# Singlet–triplet splitting of 1s2s and 1s2p in two-electron ions

The Coulomb repulsion between two electrons contains no spin operator. It nevertheless gives the singlet and triplet terms of a configuration different energies, because antisymmetry ties the spin state to the symmetry of the spatial wavefunction. For nuclear charge $Z$, the splitting at leading order in $1/Z$ is $32Z/729$ hartree for 1s2s and $224Z/3^8$ hartree for 1s2p. We derive both values and evaluate them for B³⁺.

## Premises and conventions

1. The nucleus is a point charge $Z$ fixed at the origin.
2. The two electrons are non-relativistic and interact with the nucleus and with each other through the Coulomb potential. The Hamiltonian has no spin-dependent terms and no external fields.
3. Electrons are spin-½ fermions, so the state changes sign when their positions and spins are exchanged together.
4. The energy is expanded in $1/Z$ and kept to first order in the electron repulsion.

We use Hartree atomic units, with lengths in Bohr radii and energies in hartree ($E_\mathrm{h}$). The zero of energy is the bare nucleus with both electrons at rest, infinitely far from it and from each other. The spherical harmonics $Y_{\ell m}$ are orthonormal on the unit sphere. The splitting $\Delta$ is the singlet energy minus the triplet energy.

Premises 1 and 2 give the Hamiltonian

$$
H=\sum_{i=1}^{2}\left(-\frac12\nabla_i^2-\frac{Z}{r_i}\right)+\frac{1}{r_{12}},\qquad r_{12}=|\mathbf r_1-\mathbf r_2|. \tag{1}
$$

## Step 1. Make 1/Z the expansion parameter

Put $\boldsymbol\rho_i=Z\mathbf r_i$. The kinetic energy and the nuclear attraction each acquire a factor $Z^2$, while the repulsion acquires a factor $Z$:

$$
H=Z^2\left(H_0+\frac1Z\,v\right),\qquad H_0=\sum_{i=1}^{2}\left(-\frac12\nabla_{\rho_i}^2-\frac1{\rho_i}\right),\qquad v=\frac1{\rho_{12}}. \tag{2}
$$

Neither $H_0$ nor $v$ depends on $Z$. The operator $H_0$ is a sum of two hydrogen Hamiltonians, and a hydrogen orbital in the variable $\boldsymbol\rho$ is a hydrogenic orbital of charge $Z$ in the variable $\mathbf r$. Each integral therefore has to be done once, and it then serves for every $Z$.

## Step 2. Identify the unperturbed level

The bound states of $H_0$ have energies $-1/(2n_1^2)-1/(2n_2^2)$. Its continuum begins at $-1/2$, where one electron is in 1s and the other is free and at rest. If neither electron is in 1s, the energy is at least $-1/4$. The spectrum below $-1/2$ thus consists of the levels $-1/2-1/(2n^2)$, and the level with $n=2$, at $-5/8$, is isolated between its neighbours at $-1$ and $-5/9$.

This level is built from the orbitals

$$
u=R_{10}(\rho)\,Y_{00},\qquad w_{\ell m}=R_{2\ell}(\rho)\,Y_{\ell m},\qquad \ell=0,1,
$$

with $Y_{00}=1/\sqrt{4\pi}$ and the normalised hydrogen radial functions

$$
R_{10}=2e^{-\rho},\qquad R_{20}=\frac{2-\rho}{2\sqrt2}\,e^{-\rho/2},\qquad R_{21}=\frac{\rho}{2\sqrt6}\,e^{-\rho/2}. \tag{3}
$$

There are two spin-orbitals with $n=1$ and eight with $n=2$. Each choice of one from either group gives one antisymmetric state, so the level is 16-fold degenerate. Four of its states belong to 1s2s and twelve to 1s2p. Because the two configurations share the same unperturbed energy, they must be treated together in degenerate perturbation theory.

The Rellich–Kato theorem of analytic perturbation theory applies to an isolated level of finite degeneracy when the perturbation is symmetric and bounded relative to $H_0$. The Coulomb repulsion meets the last condition by Hardy's inequality. The theorem states that the eigenvalues emerging from the level are analytic in the coupling $1/Z$ near zero, and that their first-order coefficients $\varepsilon_1$ are the eigenvalues of the matrix of $v$ within the level. Restoring the factor $Z^2$ from Eq. (2) gives

$$
E=-\frac58Z^2+\varepsilon_1Z+O(Z^0)\qquad (Z\to\infty). \tag{4}
$$

The task is now to diagonalise a $16\times16$ matrix.

## Step 3. Write the repulsion between antisymmetric states

Let $c_a^\dagger$ create an electron in the spin-orbital $\phi_a$ of an orthonormal set. For $a\ne b$, the state $c_a^\dagger c_b^\dagger|0\rangle$ has the normalised wavefunction

$$
\Phi_{ab}(1,2)=\frac{1}{\sqrt2}\left[\phi_a(1)\phi_b(2)-\phi_b(1)\phi_a(2)\right]. \tag{5}
$$

The anticommutation relation $c_a^\dagger c_b^\dagger=-c_b^\dagger c_a^\dagger$ and the relation $\Phi_{ab}=-\Phi_{ba}$ both express premise 3. Define the two-electron integral

$$
v_{ab,a'b'}=\int \phi_a^*(1)\,\phi_b^*(2)\,\frac{1}{\rho_{12}}\,\phi_{a'}(1)\,\phi_{b'}(2)\,d1\,d2,
$$

where $d1$ and $d2$ include the sums over spin. Inserting Eq. (5) on both sides of $v$ produces four terms. Since $\rho_{12}$ is unchanged when the integration variables 1 and 2 are renamed into each other, these terms are equal in pairs:

$$
\langle\Phi_{ab}|v|\Phi_{a'b'}\rangle=\tfrac12\left(v_{ab,a'b'}-v_{ab,b'a'}-v_{ba,a'b'}+v_{ba,b'a'}\right)=v_{ab,a'b'}-v_{ab,b'a'}.
$$

Take $a$ to be the orbital $u$ with spin projection $\sigma$, and $b$ to be $w_{\ell m}$ with spin projection $\tau$. Call this basis state $|\ell m;\sigma\tau\rangle$. The operator $v$ does not act on spin, so the spin sums reduce to Kronecker deltas:

$$
\langle\ell m;\sigma\tau|v|\ell'm';\sigma'\tau'\rangle=D_{\ell m,\ell'm'}\,\delta_{\sigma\sigma'}\delta_{\tau\tau'}-X_{\ell m,\ell'm'}\,\delta_{\sigma\tau'}\delta_{\tau\sigma'}. \tag{6}
$$

With $u$ real, the direct and exchange integrals are

$$
D_{\ell m,\ell'm'}=\iint \frac{u(\boldsymbol\rho_1)^2\;w_{\ell m}^*(\boldsymbol\rho_2)\,w_{\ell'm'}(\boldsymbol\rho_2)}{\rho_{12}}\,d^3\rho_1\,d^3\rho_2,
$$

$$
X_{\ell m,\ell'm'}=\iint \frac{u(\boldsymbol\rho_1)\,w_{\ell'm'}(\boldsymbol\rho_1)\;w_{\ell m}^*(\boldsymbol\rho_2)\,u(\boldsymbol\rho_2)}{\rho_{12}}\,d^3\rho_1\,d^3\rho_2.
$$

## Step 4. Do the angular integrals

Let $\rho_<$ and $\rho_>$ be the smaller and the larger of $\rho_1$ and $\rho_2$. The multipole expansion of the Coulomb potential is

$$
\frac1{\rho_{12}}=\sum_{k=0}^{\infty}\sum_{\mu=-k}^{k}\frac{4\pi}{2k+1}\,\frac{\rho_<^k}{\rho_>^{k+1}}\,Y_{k\mu}^*(\Omega_1)\,Y_{k\mu}(\Omega_2).
$$

**Direct integral.** The density $u^2$ is spherical, so integration over $\Omega_1$ selects $k=0$ and replaces $1/\rho_{12}$ by $1/\rho_>$. Integration over $\Omega_2$ is then the orthonormality integral of $Y_{\ell m}$ and $Y_{\ell'm'}$. Hence $D_{\ell m,\ell'm'}=\bar J_\ell\,\delta_{\ell\ell'}\delta_{mm'}$, with

$$
\bar J_\ell=\int_0^\infty\rho^2R_{2\ell}(\rho)^2\,U(\rho)\,d\rho,\qquad U(\rho)=\int_0^\infty\frac{t^2R_{10}(t)^2}{\max(\rho,t)}\,dt. \tag{7}
$$

**Exchange integral.** The angular integral for electron 1 contains $Y_{00}Y_{\ell'm'}Y_{k\mu}^*$ and equals $\delta_{k\ell'}\delta_{\mu m'}/\sqrt{4\pi}$. That for electron 2 contains $Y_{00}Y_{\ell m}^*Y_{k\mu}$ and equals $\delta_{k\ell}\delta_{\mu m}/\sqrt{4\pi}$. Their product cancels the $4\pi$ of the expansion and selects the single multipole $k=\ell=\ell'$. Hence $X_{\ell m,\ell'm'}=\bar K_\ell\,\delta_{\ell\ell'}\delta_{mm'}$, with

$$
\bar K_\ell=\frac1{2\ell+1}\int_0^\infty\!\!\int_0^\infty f_\ell(\rho_1)\,f_\ell(\rho_2)\,\frac{\rho_<^\ell}{\rho_>^{\ell+1}}\,d\rho_1\,d\rho_2,\qquad f_\ell=\rho^2R_{10}R_{2\ell}. \tag{8}
$$

The bars mark integrals in the scaled variable. By Eq. (2), the corresponding energies in hartree are $J_\ell=Z\bar J_\ell$ and $K_\ell=Z\bar K_\ell$.

Both integrals are diagonal in $\ell$ and $m$ and independent of $m$. The repulsion therefore does not couple 1s2s to 1s2p, and the $16\times16$ matrix separates into four $4\times4$ spin blocks, one for 2s and three identical ones for 2p.

## Step 5. Diagonalise the spin blocks

In the basis $\sigma\tau=\uparrow\uparrow,\ \uparrow\downarrow,\ \downarrow\uparrow,\ \downarrow\downarrow$, Eq. (6) reads

$$
v=\bar J_\ell\,\mathbb 1-\bar K_\ell\,\Pi,\qquad \Pi=\begin{pmatrix}1&0&0&0\\0&0&1&0\\0&1&0&0\\0&0&0&1\end{pmatrix}. \tag{9}
$$

The matrix $\Pi$ swaps the spins of the two orbitals. It has eigenvalue $+1$ on the three triplet states $\uparrow\uparrow$, $(\uparrow\downarrow+\downarrow\uparrow)/\sqrt2$ and $\downarrow\downarrow$, which have total spin $S=1$. It has eigenvalue $-1$ on the singlet $(\uparrow\downarrow-\downarrow\uparrow)/\sqrt2$, which has $S=0$. Therefore

$$
\varepsilon_1(\text{singlet})=\bar J_\ell+\bar K_\ell,\qquad \varepsilon_1(\text{triplet})=\bar J_\ell-\bar K_\ell, \tag{10}
$$

and the first-order splitting is $2K_\ell$.

Substituting these spin combinations into Eq. (5) factorises each state into its spin function and the spatial function

$$
\psi_\pm=\frac1{\sqrt2}\left[u(\boldsymbol\rho_1)\,w_{\ell m}(\boldsymbol\rho_2)\pm w_{\ell m}(\boldsymbol\rho_1)\,u(\boldsymbol\rho_2)\right].
$$

The upper sign belongs to the singlet. The lower sign belongs to the triplet, whose wavefunction thus vanishes at $\boldsymbol\rho_1=\boldsymbol\rho_2$, where the repulsion is singular.

Since $u$ carries no orbital angular momentum, the total orbital angular momentum is $L=\ell$. In the notation ${}^{2S+1}L$ the terms are ${}^1S$, ${}^3S$, ${}^1P$ and ${}^3P$. They contain 1, 3, 3 and 9 states, which accounts for all 16.

Let $\mathbf s_a$ and $\mathbf s_b$ be the spins in the two orbitals. The product $\mathbf s_a\cdot\mathbf s_b=\tfrac12[S(S+1)-\tfrac32]$ equals $1/4$ in the triplet and $-3/4$ in the singlet, so $\Pi=\tfrac12+2\,\mathbf s_a\cdot\mathbf s_b$. Within one configuration the first-order energy is then the eigenvalue of

$$
H_\text{eff}=-\frac58Z^2+J_\ell-\frac12K_\ell-2K_\ell\,\mathbf s_a\cdot\mathbf s_b.
$$

The last term is the exchange interaction, a spin–spin coupling obtained from the spin-free Hamiltonian (1) and antisymmetry.

## Step 6. Evaluate the direct integrals

Repeated integration by parts gives, for $\beta>0$ and integer $n\ge0$,

$$
\int_\rho^\infty t^ne^{-\beta t}\,dt=\frac{n!}{\beta^{n+1}}\,e^{-\beta\rho}\sum_{k=0}^{n}\frac{(\beta\rho)^k}{k!}, \tag{11}
$$

which reduces to $n!/\beta^{n+1}$ at $\rho=0$. Splitting the integral for $U$ in Eq. (7) at $t=\rho$ gives

$$
\begin{aligned}
U(\rho)&=\frac1\rho\int_0^\rho4t^2e^{-2t}\,dt+\int_\rho^\infty4t\,e^{-2t}\,dt\\
&=\frac{1-(1+2\rho+2\rho^2)e^{-2\rho}}{\rho}+(1+2\rho)e^{-2\rho}\\
&=\frac1\rho-\left(1+\frac1\rho\right)e^{-2\rho}.
\end{aligned}
$$

The first term is the repulsion from a unit point charge at the nucleus. The second reduces it where the outer electron penetrates the 1s cloud.

For 2s the radial density is $\rho^2R_{20}^2=\tfrac18\rho^2(2-\rho)^2e^{-\rho}$. Using $(1+\rho)(2-\rho)^2=4-3\rho^2+\rho^3$, we find

$$
\begin{aligned}
\bar J_0&=\frac18\int_0^\infty(4\rho-4\rho^2+\rho^3)\,e^{-\rho}\,d\rho-\frac18\int_0^\infty(4\rho-3\rho^3+\rho^4)\,e^{-3\rho}\,d\rho\\
&=\frac{4-8+6}{8}-\frac18\left(\frac49-\frac29+\frac8{81}\right)=\frac14-\frac{13}{324}=\frac{17}{81}.
\end{aligned}
$$

For 2p the radial density is $\rho^2R_{21}^2=\tfrac1{24}\rho^4e^{-\rho}$, so

$$
\begin{aligned}
\bar J_1&=\frac1{24}\int_0^\infty\rho^3e^{-\rho}\,d\rho-\frac1{24}\int_0^\infty(\rho^3+\rho^4)\,e^{-3\rho}\,d\rho\\
&=\frac14-\frac1{24}\left(\frac2{27}+\frac8{81}\right)=\frac14-\frac7{972}=\frac{59}{243}.
\end{aligned}
$$

The point-charge term is $1/4$ for both orbitals. The difference $\bar J_1-\bar J_0=8/243$ therefore comes from the larger penetration term of 2s.

## Step 7. Evaluate the exchange integrals

The integrand in Eq. (8) is symmetric in $\rho_1$ and $\rho_2$. The double integral is thus twice the contribution of the region $\rho_2>\rho_1$:

$$
\bar K_\ell=\frac{2}{2\ell+1}\int_0^\infty\rho^\ell f_\ell(\rho)\,T_\ell(\rho)\,d\rho,\qquad T_\ell(\rho)=\int_\rho^\infty\frac{f_\ell(t)}{t^{\ell+1}}\,dt.
$$

From Eq. (3), the radial products are

$$
f_0=\frac{\rho^2(2-\rho)}{\sqrt2}\,e^{-3\rho/2},\qquad f_1=\frac{\rho^3}{\sqrt6}\,e^{-3\rho/2}. \tag{12}
$$

**1s2s.** Equation (11) with $\beta=3/2$ gives

$$
T_0=\frac1{\sqrt2}\int_\rho^\infty(2t-t^2)\,e^{-3t/2}\,dt=\frac{\sqrt2}{27}\,(4+6\rho-9\rho^2)\,e^{-3\rho/2}.
$$

Since $(2-\rho)(4+6\rho-9\rho^2)=8+8\rho-24\rho^2+9\rho^3$, the outer integral is

$$
\bar K_0=\frac2{27}\int_0^\infty(8\rho^2+8\rho^3-24\rho^4+9\rho^5)\,e^{-3\rho}\,d\rho=\frac2{27}\cdot\frac{16+16-64+40}{27}=\frac{16}{729}.
$$

**1s2p.** The inner integral is

$$
T_1=\frac1{\sqrt6}\int_\rho^\infty t\,e^{-3t/2}\,dt=\frac{2}{9\sqrt6}\,(2+3\rho)\,e^{-3\rho/2}.
$$

Including the angular factor $1/(2\ell+1)=1/3$, we obtain

$$
\bar K_1=\frac2{81}\int_0^\infty(2\rho^4+3\rho^5)\,e^{-3\rho}\,d\rho=\frac2{81}\cdot\frac{16+40}{81}=\frac{112}{3^8}.
$$

## Step 8. Show why the exchange integrals are positive

The function $f_0$ changes sign at $\rho=2$, so the sign of $\bar K_0$ cannot be read from the integrand of Eq. (8). It becomes evident in Fourier space, which also supplies a second evaluation of both integrals.

The diagonal exchange integral is the Coulomb integral of the overlap density $\eta=u\,w_{\ell m}$ with its complex conjugate. Define $\tilde\eta(\mathbf q)=\int\eta\,e^{-i\mathbf q\cdot\boldsymbol\rho}\,d^3\rho$. The transform of $1/\rho$ is $4\pi/q^2$, so the convolution theorem gives

$$
\bar K_\ell=\int\frac{d^3q}{(2\pi)^3}\,\frac{4\pi}{q^2}\,|\tilde\eta(\mathbf q)|^2.
$$

This is positive for any overlap density that does not vanish identically. By Eq. (10), the triplet lies below the singlet of the same configuration at first order.

Expanding the plane wave in spherical harmonics and spherical Bessel functions $j_\ell$ gives $\tilde\eta=\sqrt{4\pi}\,(-i)^\ell\,Y_{\ell m}(\hat{\mathbf q})\,F_\ell(q)$. Integration over the directions of $\mathbf q$ then leaves

$$
\bar K_\ell=\frac2\pi\int_0^\infty F_\ell(q)^2\,dq,\qquad F_\ell(q)=\int_0^\infty f_\ell(\rho)\,j_\ell(q\rho)\,d\rho.
$$

Both transforms follow from $g=\int_0^\infty\rho\,e^{-\beta\rho}j_0(q\rho)\,d\rho=1/(\beta^2+q^2)$. Each application of $-\partial_\beta$ adds a power of $\rho$, and $-\partial_q$ turns $j_0(q\rho)$ into $\rho\,j_1(q\rho)$. With Eq. (12) and $\beta=3/2$,

$$
F_0=\frac{-2\,\partial_\beta g-\partial_\beta^2g}{\sqrt2}=\frac{4\sqrt2\,q^2}{(q^2+9/4)^3},\qquad F_1=\frac{\partial_\beta\partial_qg}{\sqrt6}=\frac{2\sqrt6\,q}{(q^2+9/4)^3}.
$$

The substitution $q=\tfrac32\tan\theta$ leads to the integrals of $\sin^4\theta\cos^6\theta$ and $\sin^2\theta\cos^8\theta$ from 0 to $\pi/2$, which equal $3\pi/512$ and $7\pi/512$. Thus

$$
\bar K_0=\frac{64}{\pi}\left(\frac23\right)^7\frac{3\pi}{512}=\frac{16}{729},\qquad \bar K_1=\frac{48}{\pi}\left(\frac23\right)^9\frac{7\pi}{512}=\frac{112}{3^8},
$$

in agreement with Step 7.

Two non-negative peaks of almost equal height appear when the integrand $(2/\pi)F_\ell(q)^2$, which is the same for every $Z$, is plotted against $q$ for 1s2s and 1s2p. The 1s2s peak lies at larger $q$ and is broader, so it encloses the larger area, $\bar K_0$ = 0.0219 against $\bar K_1$ = 0.0171. Multiplied by $2Z$, each area is the first-order singlet–triplet splitting of its configuration in hartree.

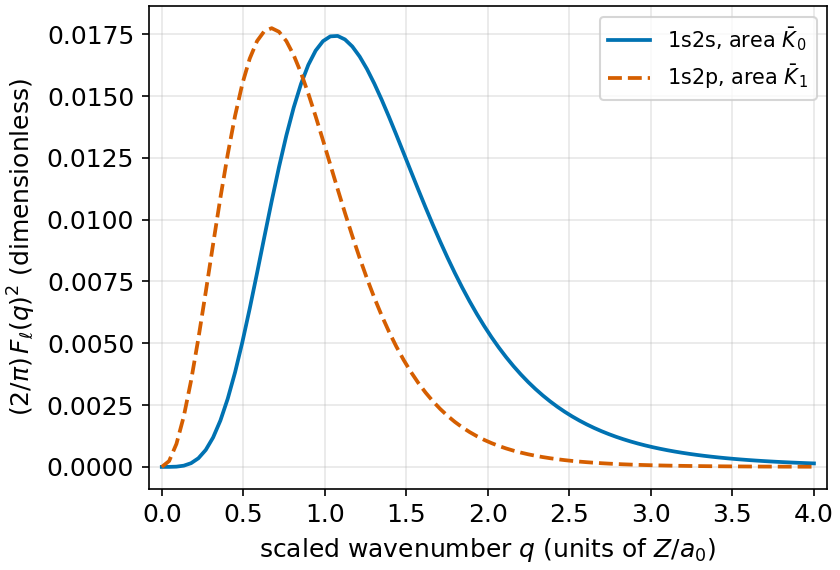

## Result

Multiplying the scaled integrals by $Z$ gives, in hartree,

$$
J_{1s2s}=\frac{17Z}{81},\qquad K_{1s2s}=\frac{16Z}{729},\qquad J_{1s2p}=\frac{59Z}{243},\qquad K_{1s2p}=\frac{112Z}{3^8}. \tag{13}
$$

Equations (4) and (10) give the term energies, with the upper sign for the singlet:

$$
E=-\frac58Z^2+J\pm K+O(Z^0). \tag{14}
$$

The unperturbed energy and the direct integral cancel in the difference. Under premises 1–4 the splittings in hartree are

$$
\boxed{\;\Delta_{1s2s}=\frac{32Z}{729}+O(Z^0),\qquad \Delta_{1s2p}=\frac{224Z}{3^8}+O(Z^0).\;} \tag{15}
$$

Three consequences follow.

- **Scaling.** The splittings grow as $Z$, while the unperturbed excitation energy from the ground level is $3Z^2/8$. Their ratio to that energy falls as $1/Z$.
- **Ratio.** As $Z\to\infty$, the ratio $\Delta_{1s2p}/\Delta_{1s2s}$ tends to $7/9$.
- **Order of the terms.** The coefficients $\varepsilon_1$ for ${}^3S$, ${}^3P$, ${}^1S$ and ${}^1P$ are 0.1879, 0.2257, 0.2318 and 0.2599, an increasing sequence. The gaps grow as $Z$ and the remainders stay bounded, so the eigenvalues of Eq. (1) follow this order for sufficiently large $Z$.

## Numerical illustration: B³⁺

The ion B³⁺ has two electrons and nuclear charge $Z$ = 5, so the expansion parameter is $1/Z$ = 0.20. All values below, including the order of the terms, are those of Eqs. (13)–(15) with the $O(Z^0)$ remainder dropped. Energies are converted with $1\,E_\mathrm{h}$ = 27.2114 eV.

The unperturbed level lies at $-5Z^2/8$ = -15.625 hartree, or -425.18 eV. Equation (13) gives the integrals:

| Configuration | $J$ (hartree) | $K$ (hartree) | $J$ (eV) | $K$ (eV) |
|---|---|---|---|---|
| 1s2s | 1.0494 | 0.1097 | 28.56 | 2.986 |
| 1s2p | 1.2140 | 0.0854 | 33.03 | 2.323 |

The direct integral raises each configuration above the unperturbed level. The exchange integral then moves its singlet up and its triplet down by equal amounts, as in Eq. (14):

| Term | States | First-order energy (hartree) | Height above 1s2s ${}^3S$ (eV) |
|---|---|---|---|
| 1s2s ${}^3S$ | 3 | -14.6854 | 0 |
| 1s2p ${}^3P$ | 9 | -14.4964 | 5.14 |
| 1s2s ${}^1S$ | 1 | -14.4659 | 5.97 |
| 1s2p ${}^1P$ | 3 | -14.3257 | 9.79 |

By Eq. (15), the first-order singlet–triplet splitting of B³⁺ is 0.2195 hartree (**5.97 eV**) for 1s2s and 0.1707 hartree (**4.65 eV**) for 1s2p.